# How does the surface potential under a photogate respond to gate voltage, charge, doping and oxide thickness?

**Question**

I am modelling a photogate pixel: a gate on 50 nm of oxide over uniform p-type silicon with 10¹⁵ acceptors per cm$^3$. The gate is pulsed to 10 V, with the bulk grounded, and the well starts empty in deep depletion. I use an assumed flat-band voltage of −0.5 V and an assumed relative permittivity of 3.9 for the oxide.

What happens to the surface potential if I change one thing at a time?

1. The gate goes up by 2 V.
2. The well collects 10¹² electrons per cm$^2$.
3. The doping is quadrupled.
4. The oxide thickness is doubled.
5. The oxide thickness is doubled while the well holds the electrons of case 2.

I would like to see the sign and rough size before putting numbers into a formula.

---

**Answer**

The surface potential rises in case 1 and falls in the other four. Cases 3 and 4 give the same fall, and case 5 gives a much larger one than case 4. All of this follows from one voltage balance.

## The voltage balance

Let $\psi$ be the potential of the silicon surface relative to the neutral bulk, and let $Q_n\ge 0$ be the magnitude of the stored electron charge per area. The oxide capacitance per area is $C_{ox}=\varepsilon_{ox}/t_{ox}$, and $\varepsilon$ is the permittivity of silicon.

The premises are:

- The problem is one-dimensional, and the silicon is thicker than the depletion width $W$.
- Down to depth $W$ the acceptors are fully ionised and the only mobile charge is the stored packet. Below $W$ the silicon is neutral and free of field.
- The packet is a thin sheet at the interface.
- The flat-band voltage $V_{fb}$ keeps its value in all five changes.

Gauss's law gives the field $qN_a(W-x)/\varepsilon$ at depth $x$. Integrating it from the surface to $W$ gives

$$\psi=\frac{qN_aW^2}{2\varepsilon},\qquad qN_aW=\sqrt{2\varepsilon qN_a\psi}.$$

The oxide carries the field of both the depletion charge and the packet, so its voltage, counted from flat band, is $(qN_aW+Q_n)/C_{ox}$. With $V_0=q\varepsilon N_a/C_{ox}^2$, the balance reads

$$V_g-V_{fb}=\psi+\sqrt{2V_0\psi}+\frac{Q_n}{C_{ox}}.$$

Now set $V_1=V_g-V_{fb}-Q_n/C_{ox}$, with $V_1\ge 0$. The balance is quadratic in $\sqrt\psi$, and its non-negative root is

$$\sqrt\psi=\sqrt{V_1+\tfrac{V_0}{2}}-\sqrt{\tfrac{V_0}{2}}.$$

Squaring gives

$$\boxed{\psi=V_1+V_0-\sqrt{V_0^2+2V_0V_1}}$$

## The starting point

For silicon I take the static dielectric constant 11.7 (300 K, compiled value, Ioffe Institute). Then $V_0$ = 0.0348 V and, for the empty well, $V_1$ = 10.5 V. The surface potential is $\psi$ = 9.68 V, and the oxide takes the remaining 0.821 V.

## Reasoning first: hold $\psi$ and look for the mismatch

Make a change, but keep $\psi$ at its old value $\psi_a$ for a moment. The balance is then off by

$$\delta=(V_g-V_{fb})_{new}-\left[\psi_a+\sqrt{2V_0\psi_a}+\frac{Q_n}{C_{ox}}\right]_{new}.$$

The bracket grows with $\psi$ at the rate $1+\sqrt{V_0/(2\psi)}$, which is greater than 1. The surface potential therefore moves in the direction of $\delta$, but by less than $|\delta|$. A tangent estimate of the move is

$$\Delta\psi\approx\frac{\delta}{1+\sqrt{V_0'/(2\psi_a)}},$$

where $V_0'$ is the value after the change. The bracket is concave in $\psi$, so it lies below its tangent. Hence a rise is somewhat larger than this estimate, and a fall is somewhat smaller in magnitude.

**1. Higher gate voltage.** Here $\delta$ is the added gate voltage. The surface rises by less than 2 V, because the wider depletion layer holds more charge and the oxide takes a share.

**2. Collected electrons.** The packet adds $Q_n/C_{ox}$ to the oxide voltage, so $\delta=-Q_n/C_{ox}$, or −2.32 V. The surface potential falls. Since $Q_n$ enters through $V_1$ alone, the packet acts like a gate voltage lowered by 2.32 V.

**3. Quadrupled doping.** At fixed $\psi$ the depletion charge varies as $\sqrt{N_a}$, so it doubles. The oxide voltage of the empty well doubles with it, and $\delta$ is minus the old oxide voltage. The fall is less than 0.821 V.

**4. Doubled oxide, empty well.** At fixed $\psi$ the depletion charge is unchanged, but $C_{ox}$ is halved. The oxide voltage doubles again, so $\delta$ is the same as in case 3. The agreement extends to the final answer: both changes multiply $V_0$ by 4 and leave $V_1$ alone.

**5. Doubled oxide, charged well.** The start is now the charged state of case 2, where the oxide carries 3.04 V from depletion charge and packet together. Doubling the thickness doubles all of it at fixed $\psi$. The fall is thus bounded by 3.04 V instead of 0.821 V.

## Then the calculation

The last two columns come from the boxed formula, with the new $V_0$ and $V_1$ in each row. All entries are in volts.

| Change | Old $\psi$ | $\delta$ | Tangent estimate | New $\psi$ | $\Delta\psi$ |
|---|---:|---:|---:|---:|---:|
| 1. Gate raised | 9.679 | 2.000 | 1.919 | 11.601 | 1.922 |
| 2. Electrons collected | 9.679 | -2.320 | -2.226 | 7.460 | -2.220 |
| 3. Doping × 4 | 9.679 | -0.821 | -0.757 | 8.924 | -0.755 |
| 4. Oxide × 2, empty | 9.679 | -0.821 | -0.757 | 8.924 | -0.755 |
| 5. Oxide × 2, charged | 7.460 | -3.040 | -2.773 | 4.715 | -2.745 |

Every sign agrees with the reasoning, and every move is smaller than its $|\delta|$. The widest depletion layer among these states belongs to case 1, with $W$ = 3.87 µm, so silicon thicker than this satisfies the thickness premise throughout.

## What cases 4 and 5 say together

Compare the empty and charged wells at each oxide thickness. The same packet lowers the surface by 2.22 V under the original oxide and by 4.21 V under the doubled one. The thicker oxide makes the surface potential more sensitive to stored charge, but the response is less than doubled: $Q_n/C_{ox}$ doubles, while the larger $V_0$ passes a smaller fraction of it on to the surface.

The comparison of empty and charged wells at each oxide thickness is drawn here as $\psi$ against the stored electron density, for oxides of 50 nm and 100 nm, with the gate held at 10 V and the doping at 10¹⁵ cm$^{-3}$. The curve for the doubled oxide starts lower and falls more steeply, so the gap between the two widens from 0.755 V for the empty well to 2.74 V at the packet of case 2.

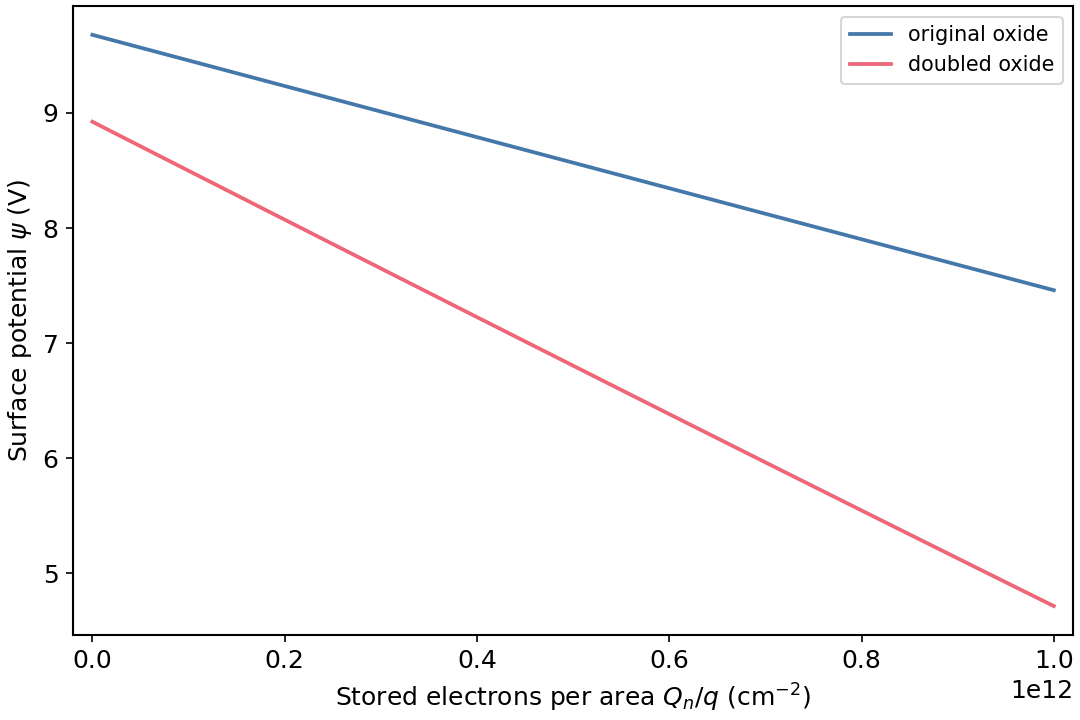

These voltages belong to the model with the assumed flat-band voltage and oxide permittivity. The signs of the five changes do not depend on those two values, as long as $V_1$ stays positive before and after the change.